\section*{Appendix: The frozen fictive temperature for an exponentially growing relaxation time}

A liquid cooled at a constant rate $q$ falls out of equilibrium when its structural relaxation becomes too slow to follow the temperature. For a relaxation time $\tau$ that grows by a factor $e$ in each temperature interval $\theta$, we show that the fictive temperature freezes at the value $T_f^{\infty}$ fixed by $q\,\tau(T_f^{\infty})=\theta e^{\gamma}$, where $\gamma$ is Euler's constant. The relation is the limit for a cooling run that begins far above and ends far below the freezing range, and we bound the correction for a run of finite extent.

\subsection*{Premises}

\begin{enumerate}
\item[(P1)] The sample has a uniform temperature $T$ and does not crystallise. Its structure is described by a single variable, the fictive temperature $T_f$, defined as the temperature at which the equilibrium liquid has the same structure. Equilibrium means the metastable equilibrium of the undercooled liquid, in which $T_f=T$. The structure relaxes according to
\begin{equation}
\frac{dT_f}{dt}=\frac{T-T_f}{\tau(T)} .
\label{eq:relax}
\end{equation}
\item[(P2)] The relaxation time is a function of $T$ and is independent of $T_f$. Over the whole range of the run it is
\begin{equation}
\tau(T)=\tau_r\exp\left(-\frac{T-T_r}{\theta}\right),
\label{eq:tau}
\end{equation}
where $T_r$ is a reference temperature, $\tau_r>0$ is the relaxation time at $T_r$, and $\theta>0$ is a constant with the dimension of temperature.
\item[(P3)] The temperature falls linearly, $T=T_0-qt$, from $T_0$ at $t=0$ to a final value $T_1<T_0$. The cooling rate $q$ is constant and is counted positive.
\item[(P4)] The run starts from equilibrium, so that $T_f=T_0$ at $t=0$.
\end{enumerate}

Equation~\eqref{eq:relax} is then a linear equation with continuous coefficients, and (P4) selects a unique solution. Throughout, $\tau(T_f)$ means the function \eqref{eq:tau} evaluated at the temperature $T_f$. It is the relaxation time of the equilibrium liquid that has the structure of the glass, whereas the glass at the end of the run relaxes with the time $\tau(T_1)$.

\subsection*{Reduction to dimensionless form}

The temperature falls by $\theta$ in the time $\theta/q$. We divide this time by the relaxation time and define
\begin{equation}
u(T)=\frac{\theta}{q\,\tau(T)}=\exp\left(\frac{T-T_*}{\theta}\right),
\qquad
T_*=T_r+\theta\ln\frac{q\tau_r}{\theta} .
\label{eq:u}
\end{equation}
The second form of $u$ follows on inserting Eq.~\eqref{eq:tau}. The temperature $T_*$ is the one at which $u=1$, that is, $q\tau(T_*)=\theta$. During cooling $u$ decreases monotonically from $u_0=u(T_0)$ to $u_1=u(T_1)$, so it can replace time as the independent variable.

From Eq.~\eqref{eq:u} we have $du/dT=u/\theta$, and (P3) gives $dT/dt=-q$. Hence
\begin{equation}
\frac{du}{dt}=-\frac{qu}{\theta}=-\frac{1}{\tau},
\qquad
u_0-u=\int_0^{t}\frac{dt'}{\tau} .
\label{eq:clock}
\end{equation}
The decrease of $u$ thus counts the relaxation times that have elapsed. Because $u$ stays positive, fewer than $u$ relaxation times remain to elapse after the sample has passed a given temperature, however far the ramp is continued under (P2). In particular, less than one relaxation time elapses below $T_*$.

Dividing Eq.~\eqref{eq:relax} by $du/dt=-1/\tau$ removes the relaxation time and leaves $dT_f/du=T_f-T$. We measure the fictive temperature from $T_*$ in units of $\theta$,
\begin{equation}
y=\frac{T_f-T_*}{\theta},
\label{eq:ydef}
\end{equation}
and note that Eq.~\eqref{eq:u} gives $(T-T_*)/\theta=\ln u$. The problem becomes
\begin{equation}
\frac{dy}{du}=y-\ln u ,
\qquad
y(u_0)=\ln u_0 .
\label{eq:ode}
\end{equation}
The parameters $q$, $\theta$, $\tau_r$ and $T_r$ have dropped out of the differential equation and enter through the end points $u_0$ and $u_1$ and through the conversion of $y$ into a temperature. Evaluating Eq.~\eqref{eq:u} at the temperature $T_f$ gives $u(T_f)=e^{y}$, or
\begin{equation}
q\,\tau(T_f)=\theta\,e^{-y} .
\label{eq:qtau}
\end{equation}
It therefore remains to find the final value of $y$.

\subsection*{Solution along the cooling ramp}

Multiplication of Eq.~\eqref{eq:ode} by the integrating factor $e^{-u}$ gives
\begin{equation}
\frac{d}{du}\left(e^{-u}y\right)=-e^{-u}\ln u .
\label{eq:factor}
\end{equation}
We integrate from the current value $u$ up to $u_0$, insert the initial condition and solve for $y(u)$:
\begin{equation}
y(u)=e^{-(u_0-u)}\ln u_0+\int_u^{u_0}e^{-(s-u)}\ln s\,ds .
\label{eq:memory}
\end{equation}
The weights in this expression are positive, and they add up to one, since
\begin{equation}
e^{-(u_0-u)}+\int_u^{u_0}e^{-(s-u)}\,ds=1 .
\label{eq:norm}
\end{equation}
As $\ln s$ is the reduced temperature at an earlier moment of the run, Eq.~\eqref{eq:memory} expresses $T_f$ as a weighted mean of the temperatures already visited. By Eq.~\eqref{eq:clock}, each is discounted exponentially with the number $s-u$ of relaxation times that have elapsed since. It follows that $T_f$ lies between $T$ and $T_0$, so that $\tau(T_f)$ falls within the range covered by (P2).

To obtain a closed form we introduce the exponential integral,
\begin{equation}
E_1(u)=\int_u^{\infty}\frac{e^{-s}}{s}\,ds ,
\qquad u>0 .
\label{eq:E1}
\end{equation}
Integration by parts gives
\begin{equation}
\int_u^{u_0}e^{-s}\ln s\,ds
=e^{-u}\ln u-e^{-u_0}\ln u_0+E_1(u)-E_1(u_0).
\label{eq:parts}
\end{equation}
When this is inserted in Eq.~\eqref{eq:memory}, the two terms in $\ln u_0$ cancel, and
\begin{equation}
y(u)=\ln u+e^{u}\left[E_1(u)-E_1(u_0)\right].
\label{eq:ysol}
\end{equation}
In terms of temperatures,
\begin{equation}
T_f(T)=T+\theta\,e^{u}\left[E_1(u)-E_1(u_0)\right],
\qquad u=u(T).
\label{eq:Tfsol}
\end{equation}
The function $E_1$ decreases strictly, so the lag $T_f-T$ is positive once cooling has begun. By Eq.~\eqref{eq:relax}, the fictive temperature then decreases monotonically throughout the run.

\subsection*{The frozen limit}

A run that starts far above $T_*$ and ends far below it, both distances being measured in units of $\theta$, corresponds to $u_0\to\infty$ and $u_1\to0$. Set $u=u_1$ in Eq.~\eqref{eq:memory}. The first term vanishes in the limit, because $e^{-u_0}\ln u_0\to0$, and the factor $e^{u_1}$ tends to one. The function $e^{-s}\ln s$ is absolutely integrable on $(0,\infty)$, so the two limits may be taken in either order, with the result
\begin{equation}
y_\infty=\int_0^{\infty}e^{-s}\ln s\,ds .
\label{eq:yinf}
\end{equation}

We evaluate this integral from the definition of Euler's constant,
\begin{equation}
\gamma=\lim_{n\to\infty}\left(H_n-\ln n\right)=0.5772\ldots,
\qquad
H_n=\sum_{k=1}^{n}\frac1k .
\label{eq:gamma}
\end{equation}
For integers $n\ge2$ consider
\begin{equation}
J_n=\int_0^{n}\left(1-\frac sn\right)^{n-1}\ln s\,ds
=\ln n+n\int_0^1(1-v)^{n-1}\ln v\,dv ,
\label{eq:Jn}
\end{equation}
where the second form follows from the substitution $s=nv$. We integrate the last term by parts, choosing $1-(1-v)^n$ as the antiderivative of $n(1-v)^{n-1}$. The boundary term vanishes at $v=1$ because $\ln 1=0$, and at $v=0$ because $v\ln v\to0$. The remaining integrand is a finite geometric sum:
\begin{equation}
\begin{aligned}
n\int_0^1(1-v)^{n-1}\ln v\,dv
&=-\int_0^1\frac{1-(1-v)^n}{v}\,dv\\
&=-\sum_{k=0}^{n-1}\int_0^1(1-v)^k\,dv=-H_n .
\end{aligned}
\label{eq:harmonic}
\end{equation}
Thus $J_n=\ln n-H_n$, which tends to $-\gamma$. On the other hand, the factor $(1-s/n)^{n-1}$ tends to $e^{-s}$ at each fixed $s$. For $0<s<n$ and $n\ge2$ it is bounded by $e^{-s/2}$, as follows from $1-s/n\le e^{-s/n}$. Since $e^{-s/2}|\ln s|$ is integrable, the dominated convergence theorem gives $J_n\to y_\infty$. Comparison of the two limits yields
\begin{equation}
y_\infty=-\gamma .
\label{eq:ygamma}
\end{equation}

Inserting this value in Eq.~\eqref{eq:qtau} gives the freezing condition
\begin{equation}
\boxed{\,q\,\tau(T_f^{\infty})=\theta\,e^{\gamma}\,}
\label{eq:result}
\end{equation}
with $e^{\gamma}=1.781$. By Eqs.~\eqref{eq:u} and \eqref{eq:ydef}, the frozen fictive temperature itself is
\begin{equation}
T_f^{\infty}=T_*-\gamma\theta
=T_r+\theta\left(\ln\frac{q\tau_r}{\theta}-\gamma\right).
\label{eq:Tfinf}
\end{equation}

\subsection*{Bounds for a run of finite extent}

For finite $T_0$ and $T_1$ we write $y(u_1)=-\gamma+\delta$. Equations~\eqref{eq:ydef} and \eqref{eq:qtau} then read
\begin{equation}
T_f(T_1)=T_f^{\infty}+\theta\delta ,
\qquad
q\,\tau\bigl(T_f(T_1)\bigr)=\theta\,e^{\gamma-\delta},
\label{eq:finite}
\end{equation}
and Eq.~\eqref{eq:ysol} gives
\begin{equation}
\delta=R(u_1)-e^{u_1}E_1(u_0),
\qquad
R(u)=\gamma+\ln u+e^{u}E_1(u).
\label{eq:delta}
\end{equation}
The first term of $\delta$ arises from stopping at a finite $T_1$, and the second from starting at a finite $T_0$. The second is bounded by replacing $1/s$ with $1/u_0$ in Eq.~\eqref{eq:E1}, which gives $0<E_1(u_0)<e^{-u_0}/u_0$.

To bound the first, let $u_0\to\infty$ in Eq.~\eqref{eq:parts}. This shows that $R(u)=\gamma+e^{u}\int_u^\infty e^{-s}\ln s\,ds$, which tends to zero as $u\to0$ by Eqs.~\eqref{eq:yinf} and \eqref{eq:ygamma}. Differentiating the definition of $R$ and substituting $s=u(1+z)$ in Eq.~\eqref{eq:E1}, we find
\begin{equation}
R'(u)=e^{u}E_1(u)=\int_0^{\infty}\frac{e^{-uz}}{1+z}\,dz>0 .
\label{eq:Rprime}
\end{equation}
For $z>0$ the inequality $e^{z}>1+z$ is equivalent to $1/(1+z)<(1-e^{-z})/z$. Together with Frullani's integral for the exponential function it gives
\begin{equation}
R'(u)<\int_0^{\infty}\frac{e^{-uz}-e^{-(u+1)z}}{z}\,dz
=\ln\left(1+\frac1u\right).
\label{eq:frullani}
\end{equation}
Integration from $0$ to $u_1$ yields $0<R(u_1)<(1+u_1)\ln(1+u_1)-u_1\ln u_1$. The two terms of $\delta$ have opposite signs, so that
\begin{equation}
-\frac{e^{-(u_0-u_1)}}{u_0}<\delta<(1+u_1)\ln(1+u_1)-u_1\ln u_1 .
\label{eq:bounds}
\end{equation}
Both bounds tend to zero as $u_0\to\infty$ and $u_1\to0$. Equations~\eqref{eq:finite} and \eqref{eq:bounds} hold for any run that satisfies (P1)--(P4), and they reduce to Eq.~\eqref{eq:result} when $q\tau(T_0)\ll\theta\ll q\tau(T_1)$.

\subsection*{Dependence on the cooling rate and width of the freezing range}

Equation~\eqref{eq:Tfinf} is linear in $\ln q$. For two runs on the same liquid at rates $q$ and $q'$, both in the frozen limit,
\begin{equation}
T_f^{\infty}(q')-T_f^{\infty}(q)=\theta\ln\frac{q'}{q} .
\label{eq:rate}
\end{equation}
A tenfold faster cooling therefore raises the frozen fictive temperature by $\theta\ln10$. The slope of $T_f^{\infty}$ against $\ln q$ determines $\theta$, and Eq.~\eqref{eq:result} then determines the relaxation time at each $T_f^{\infty}$.

The range of temperatures that contribute to the frozen structure follows from Eq.~\eqref{eq:yinf}. With the reduced temperature $x=\ln s$ as the variable of integration,
\begin{equation}
y_\infty=\int_{-\infty}^{\infty}x\,w(x)\,dx ,
\qquad
w(x)=\exp\left(x-e^{x}\right).
\label{eq:weight}
\end{equation}
The weight $w$ is normalised, and $d\ln w/dx=1-e^{x}$ shows that its maximum lies at $x=0$. Hence $T_*$ is the temperature of greatest weight, and $T_f^{\infty}$, lower by $\gamma\theta$, is the mean. Returning to $s=e^{x}$ shows that the mean of $e^{px}$ is Euler's integral $\Gamma(1+p)$ for $p>-1$. The variance of $x$ is the second derivative of $\ln\Gamma(1+p)$ at $p=0$, which is the trigamma value $\sum_{k\ge1}k^{-2}=\pi^2/6$. The contributing temperatures thus have the standard deviation
\begin{equation}
\sigma_T=\frac{\pi\theta}{\sqrt6},
\label{eq:width}
\end{equation}
which is independent of the cooling rate.

\subsection*{Numerical illustration}

Consider a bulk chalcogenide glass of the GeSe$_2$ kind, formed by cooling at $q=0.1$~K/s. We represent it by a model liquid that obeys (P1)--(P4), with the assumed parameters $T_r=680$~K, $\tau_r=100$~s and $\theta=8$~K. The results below belong to this model and are not measured properties of GeSe$_2$. The run starts in equilibrium at $T_0=700$~K and ends at $T_1=600$~K.

The temperature falls by $\theta$ in $\theta/q=80$~s, and Eq.~\eqref{eq:u} places the point at which $\tau$ equals this time at $T_*=681.79$~K. The freezing condition \eqref{eq:result} and Eq.~\eqref{eq:Tfinf} give
\begin{equation}
\tau(T_f^{\infty})=142.5\ \mathrm{s},
\qquad
T_f^{\infty}=677.17\ \mathrm{K},
\label{eq:numbers}
\end{equation}
so that the frozen fictive temperature lies $\gamma\theta=4.62$~K below $T_*$. The freezing range has the standard deviation $\sigma_T=10.3$~K, and $T_f^{\infty}$ rises by 18.4~K for a tenfold increase of the cooling rate. The approach to the frozen value, calculated from Eq.~\eqref{eq:Tfsol}, is as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $\ln u$ & $T_f$ (K) & $T_f-T$ (K)\\
\hline
$700$ & $2.28$ & $700.00$ & $0$\\
$690$ & $1.03$ & $692.22$ & $2.22$\\
$680$ & $-0.22$ & $685.53$ & $5.53$\\
$670$ & $-1.47$ & $681.19$ & $11.19$\\
$660$ & $-2.72$ & $678.88$ & $18.88$\\
$640$ & $-5.22$ & $677.41$ & $37.41$\\
$600$ & $-10.22$ & $677.17$ & $77.17$\\
\hline
\end{tabular}
\end{center}

For the end points of this run, Eq.~\eqref{eq:bounds} confines $T_f(T_1)-T_f^{\infty}$ to the interval from $-0.048$~mK to $3.26$~mK, and Eq.~\eqref{eq:delta} gives the value $3.05$~mK. The model glass therefore ends the run with $q\,\tau(T_f)/\theta=1.7804$, within one part in a thousand of the limiting value $e^{\gamma}=1.7811$.

The temperature $T$ falls from right to left in the figure, which shows $T_f$ from Eq.~\eqref{eq:Tfsol} for this run and for a tenfold slower one, with the same $T_r$, $\tau_r$ and $\theta$ and the same start at $T_0=700$~K. At $q=0.1$~K/s the fictive temperature already lags behind the equilibrium line $T_f=T$ above $T_*$, and it levels off below $T_*$ towards $T_f^{\infty}=677.17$~K. The slower run follows the equilibrium line further and freezes at a value lower by $\theta\ln10=18.4$~K.

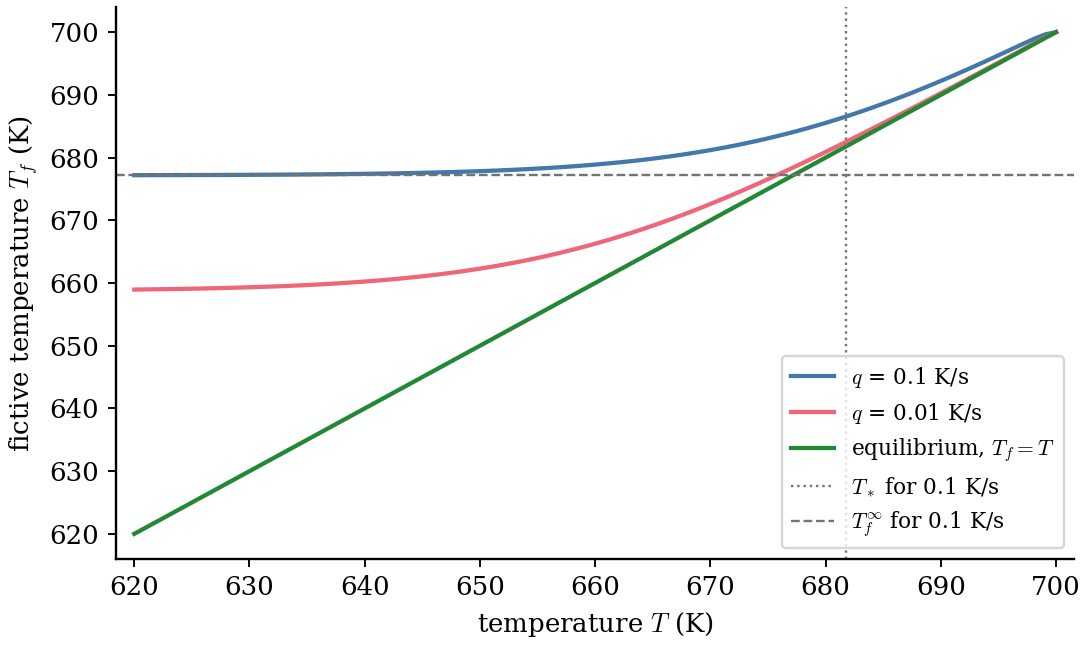

